# Single-collision reflection coefficient of fast light ions

The reflection coefficient $\mathcal R$ is the number of ions that leave a target through its entrance surface, divided by the number that enter. For a fast light ion at normal incidence it follows in closed form from a single large deflection and a stopping law.

## Premises and conventions

1. The target is random, with $N$ atoms per unit volume. Its surface is flat and has no energy barrier. The target is first taken as infinitely deep.
2. The ion has mass $M_1$, nuclear charge number $Z_1$ and incident energy $E_0$. The target atoms have mass $M_2$ and charge number $Z_2$. The limit $M_1/M_2\to 0$ is taken, so the struck atom acts as a fixed centre and the ion keeps its energy in the deflection.
3. Between collisions the ion moves in a straight line and loses energy to electrons only, with $-dE/ds = kE^{1/2}$. Here $s$ is the path length travelled and $k$ is a constant of the ion and target.
4. A reflected ion has undergone one deflection, through an angle $\theta>\pi/2$, in the unscreened Coulomb field of one nucleus. Classical mechanics applies.
5. The loss of incoming ions through earlier deflections is left out. A later section bounds the part of this loss that is due to backward deflections.

The coupling constant is

$$C = Z_1Z_2e^2 \ \text{(Gaussian units)} = \frac{Z_1Z_2e^2}{4\pi\varepsilon_0}\ \text{(SI)} .$$

## Step 1: energy along the path

Separating variables in the stopping law gives the total path length from $E_0$ to rest:

$$R_0=\int_0^{E_0}\frac{dE}{kE^{1/2}}=\frac{2E_0^{1/2}}{k}.$$

Integrating from the surface to path length $s$ instead gives $E^{1/2}=E_0^{1/2}-ks/2$. With $k=2E_0^{1/2}/R_0$ this becomes

$$E(s)=E_0\left(1-\frac{s}{R_0}\right)^2,\qquad 0\le s\le R_0 .$$

Before the deflection the path is straight and normal to the surface, so $s$ equals the depth $x$.

## Step 2: the deflection

Let $p$ be the ion's momentum far from the nucleus and $b$ its impact parameter. The speed is the same before and after the encounter, so the momentum change has magnitude $2p\sin(\theta/2)$. It points along the symmetry axis of the orbit, from the nucleus towards the point of closest approach.

Let $\varphi$ be the polar angle of the ion measured from that axis. It runs between $-(\pi-\theta)/2$ and $+(\pi-\theta)/2$. Angular momentum is conserved, $M_1r^2|\dot\varphi|=pb$, which turns the time integral of the force into an integral over angle:

$$2p\sin\frac{\theta}{2}=\int\frac{C}{r^2}\cos\varphi\,dt=\frac{CM_1}{pb}\int_{-(\pi-\theta)/2}^{(\pi-\theta)/2}\cos\varphi\,d\varphi=\frac{2CM_1}{pb}\cos\frac{\theta}{2}.$$

Since $p^2=2M_1E$,

$$b=\frac{C}{2E}\cot\frac{\theta}{2}.$$

Ions in the ring between $b$ and $b+db$ go into the solid angle $2\pi\sin\theta\,|d\theta|$. The differential cross-section is therefore Rutherford's:

$$\frac{d\sigma}{d\Omega}=\frac{b}{\sin\theta}\left|\frac{db}{d\theta}\right|=\left(\frac{C}{4E}\right)^2\frac{1}{\sin^4(\theta/2)} .$$

For backward deflection, define $\mu=-\cos\theta$, with $0<\mu\le1$. Then $\sin^2(\theta/2)=(1+\mu)/2$, and

$$\frac{d\sigma}{d\Omega}=\frac{C^2}{4E^2}\,\frac{1}{(1+\mu)^2},\qquad d\Omega=2\pi\,d\mu .$$

The factor $2\pi$ comes from the azimuth, on which neither the cross-section nor the way out depends.

## Step 3: the escape condition

An ion deflected at depth $x$ has a straight way out of length $x/\mu$. The deflection costs no energy, so the stopping law continues along the same path-length scale. The ion reaches the surface if its whole path is shorter than $R_0$:

$$x+\frac{x}{\mu}<R_0\quad\Longleftrightarrow\quad t\equiv\frac{x}{R_0}<\frac{\mu}{1+\mu}.$$

The right-hand side increases with $\mu$ and equals $1/2$ at $\mu=1$. Two consequences follow:

- No reflected ion has been deflected deeper than $R_0/2$. A film thicker than $R_0/2$ thus gives the same $\mathcal R$ as an infinitely deep target, whatever lies beneath it: an ion that crossed the film and came back would need a path longer than $R_0$ in the film alone.
- The energy at the deflection is at least $E_0/4$. The divergence of the Rutherford cross-section at $E\to0$ therefore lies outside the integral.

## Step 4: the integral

In a layer $dx$, the probability of deflection into $d\Omega$ is $N\,(d\sigma/d\Omega)\,d\Omega\,dx$. Summing over all depths and directions that permit escape, with $E=E_0(1-t)^2$ and $dx=R_0\,dt$, gives

$$\mathcal R=\frac{\pi}{2}\,NR_0\left(\frac{C}{E_0}\right)^2\int_0^1\frac{d\mu}{(1+\mu)^2}\int_0^{\mu/(1+\mu)}\frac{dt}{(1-t)^4}.$$

At the upper limit of the inner integral, $1-t=1/(1+\mu)$. Hence

$$\int_0^{\mu/(1+\mu)}\frac{dt}{(1-t)^4}=\frac{(1+\mu)^3-1}{3}.$$

The remaining integral is

$$\frac13\int_0^1\left[(1+\mu)-\frac{1}{(1+\mu)^2}\right]d\mu=\frac13\left(\frac32-\frac12\right)=\frac13 .$$

The result is

$$\boxed{\;\mathcal R=\frac{\pi}{6}\,NR_0\left(\frac{Z_1Z_2e^2}{E_0}\right)^2\;}\qquad\text{(Gaussian units)}.$$

In SI units, $e^2$ is replaced by $e^2/(4\pi\varepsilon_0)$.

**Check by the other order of integration.** At fixed $t<1/2$, escape requires $\mu>t/(1-t)$. The integral over direction is then

$$\int_{t/(1-t)}^{1}\frac{d\mu}{(1+\mu)^2}=\frac12-t,$$

and the integral over depth gives the same value as before:

$$\int_0^{1/2}\frac{1/2-t}{(1-t)^4}\,dt=\frac13 .$$

## Energy dependence and exit directions

The path length itself depends on energy. Inserting $R_0=2E_0^{1/2}/k$ gives

$$\mathcal R=\frac{\pi}{3}\,\frac{NC^2}{k}\,E_0^{-3/2}.$$

For a fixed ion and target, $\mathcal R$ thus falls as $E_0^{-3/2}$. The cross-section contributes $E_0^{-2}$, and the longer path at higher energy gives back $E_0^{1/2}$.

The integrand in $\mu$ also gives the distribution of exit directions, normalised to one:

$$P(\mu)=(1+\mu)-\frac{1}{(1+\mu)^2}.$$

Here $\mu$ is the cosine of the angle between the exit direction and the outward normal. Both terms of $P$ increase with $\mu$, so $P$ increases from $\mu=0$ to $\mu=1$. It vanishes at $\mu=0$ because a grazing exit leaves a vanishing depth from which escape is possible.

## A bound on the loss by earlier backward deflections

Suppose now that an ion leaves the incoming beam at its first backward deflection. The cross-section for deflection into the backward hemisphere is

$$\sigma_b=2\pi\int_0^1\frac{C^2}{4E^2}\frac{d\mu}{(1+\mu)^2}=\frac{\pi C^2}{4E^2}.$$

The mean number of such deflections before depth $tR_0$ is

$$m(t)=\frac{\pi}{12}NR_0\left(\frac{C}{E_0}\right)^2\left[\frac{1}{(1-t)^3}-1\right].$$

For independent collisions in a random target, a fraction $e^{-m(t)}$ of the ions is still in the incoming beam at that depth. This factor multiplies the integrand over $t$ and gives a corrected coefficient $\mathcal R_1$. Reflection needs $t<1/2$, where $m(t)$ is at most $m(1/2)=7\mathcal R/2$. Therefore

$$\mathcal R\,e^{-7\mathcal R/2}\le\mathcal R_1\le\mathcal R .$$

## Numerical illustration: deuterium on a model tantalum film

Deuterium ions of 100 keV strike a random film of thickness 1000 nm at normal incidence. The charge numbers are $Z_1=1$ and $Z_2=$ 73. The film is a model with two assumed parameters:

- atomic density $N=$ 5.5 × 10²² cm$^{-3}$;
- electronic stopping at the incident energy, $S_0=kE_0^{1/2}=$ 150 eV/nm.

**Mass limit.** With $M_1=$ 2.014 amu and $M_2=$ 180.95 amu, conservation of energy and momentum gives a head-on energy loss fraction of $4M_1M_2/(M_1+M_2)^2=$ 0.0435. The model sets this fraction to zero.

**Path length.** From $R_0=2E_0^{1/2}/k=2E_0/S_0$, the path length is 1330 nm. Half of it, 667 nm, is less than the film thickness, so the result for an infinitely deep target applies.

**Collision length.** In SI units, $C/E_0=Z_1Z_2e^2/(4\pi\varepsilon_0E_0)=$ 0.00105 nm.

**Reflection coefficient.** The boxed formula gives

$\mathcal R=$ 0.0424, or 4.24 ions reflected per hundred incident.

With removal at the first backward deflection, the lower bound $\mathcal R e^{-7\mathcal R/2}$ is 0.0366, and integration over depth gives $\mathcal R_1=$ 0.0408. These values belong to the model film with its assumed density and stopping.

The closed-form $\mathcal R$ lies above $\mathcal R_1$ at every incident energy plotted, but the two draw together as the energy rises. The curves, shown with the lower bound $\mathcal R e^{-7\mathcal R/2}$, are for deuterium on the model film, with $N=$ 5.5 × 10²² cm$^{-3}$ and $k$ held at the value that gives a stopping of 150 eV/nm at 100 keV. Throughout this range $\mathcal R_1$ stays closer to $\mathcal R$ than to the lower bound.

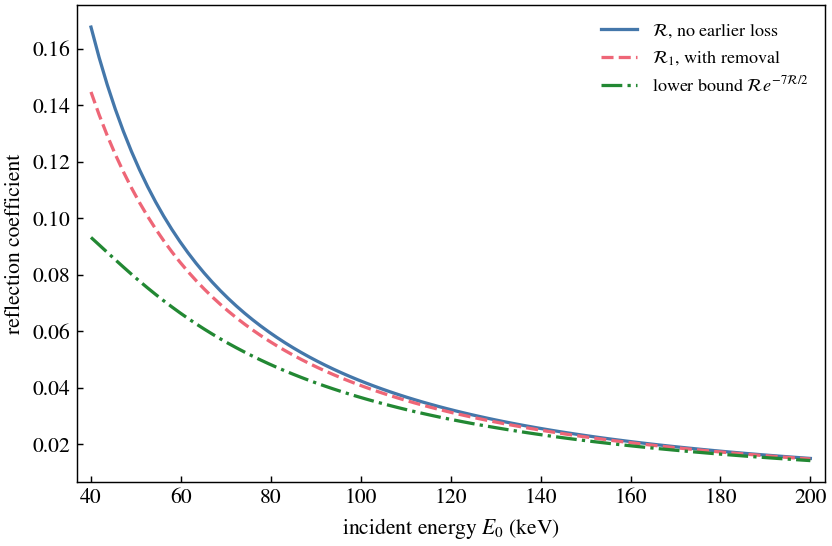

